# A kicked electron that outruns a free one

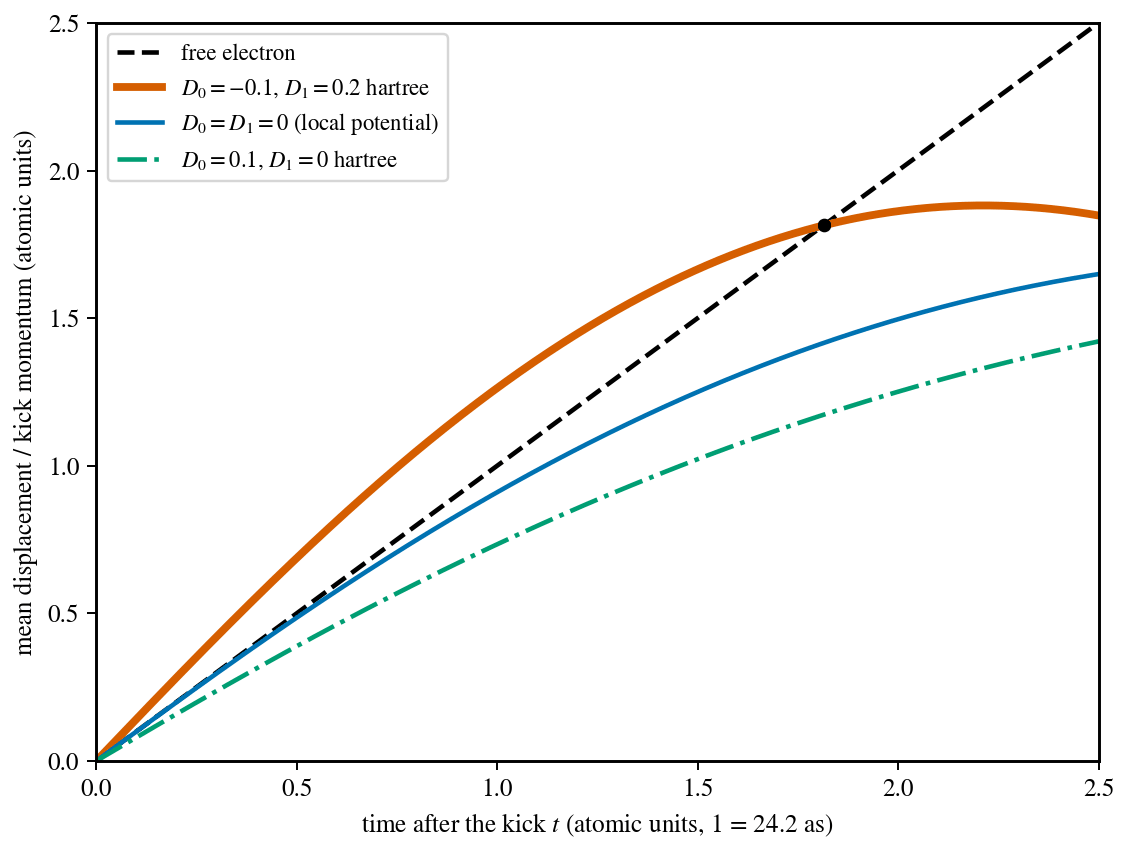

**Mateus:** Follow the electron on the orange curve. It sits in a hydrogen 1s state, gets a weak, sudden kick, and moves ahead of a free electron given the same kick. So something in the atom must push it forward after the kick.

**Wanjiru:** I think it is already faster when the kick ends, with no push needed.

**Mateus:** Faster with the same momentum? The vertical axis is divided by the kick momentum, so a harder kick is no explanation.

**Wanjiru:** Look at the bottom left corner. A force needs time to change a velocity, so a pushed electron would leave the origin along the dashed line and bend away later. Which curve does that?

**Mateus:** The blue one. It hugs the dashed line, then falls below as the atom pulls it back. Orange has its own slope right from the origin. All right, no push. But then velocity isn't momentum over mass.

**Wanjiru:** Not here. Blue is ordinary hydrogen, with a local potential. The orange atom is a model: an added nonlocal term lowers the 1s level by 0.1 hartree and raises the 2p level by 0.2, leaving every wavefunction as it was. Such a term takes amplitude from one place and puts it at another, and that transfer adds to the velocity.

**Mateus:** Can you get the starting speed from the level shifts?

**Wanjiru:** Yes. After the kick, each transition from 1s to a state $n$ adds $2|z_n|^2\sin(\omega_n t)$ to the plotted displacement, where $\omega_n$ is the transition energy and $z_n$ the dipole matrix element, both in atomic units. The starting slope is the sum of $2|z_n|^2\omega_n$, which is 1 in ordinary hydrogen. Lowering 1s raises every $\omega_n$ by 0.1 and adds 0.20, since the $|z_n|^2$ sum to 1. Raising 2p adds $2\times0.555\times0.2=0.22$. Total: 1.42.

**Mateus:** And teal has only 1s raised by 0.1, so it should start at 0.8. It does leave below the dashed line at once. But if orange starts so fast, why does it lose the race at the black dot?

**Wanjiru:** The dipoles haven't changed, so each sine has the same height as before. A higher frequency makes it climb faster and also turn sooner. Try the 2p line, which carries more than half of the total amplitude.

**Mateus:** Its energy is $0.375+0.1+0.2=0.675$ hartree. A quarter period is $\pi/(2\times0.675)\approx2.3$. And the top of the orange curve… comes slightly earlier.

**Wanjiru:** The other transitions, continuum included, account for the difference. Now do blue.

**Mateus:** $\pi/(2\times0.375)\approx4.2$, well off the right edge. That fits: blue is still climbing where the plot ends, while the orange electron is already on its way back.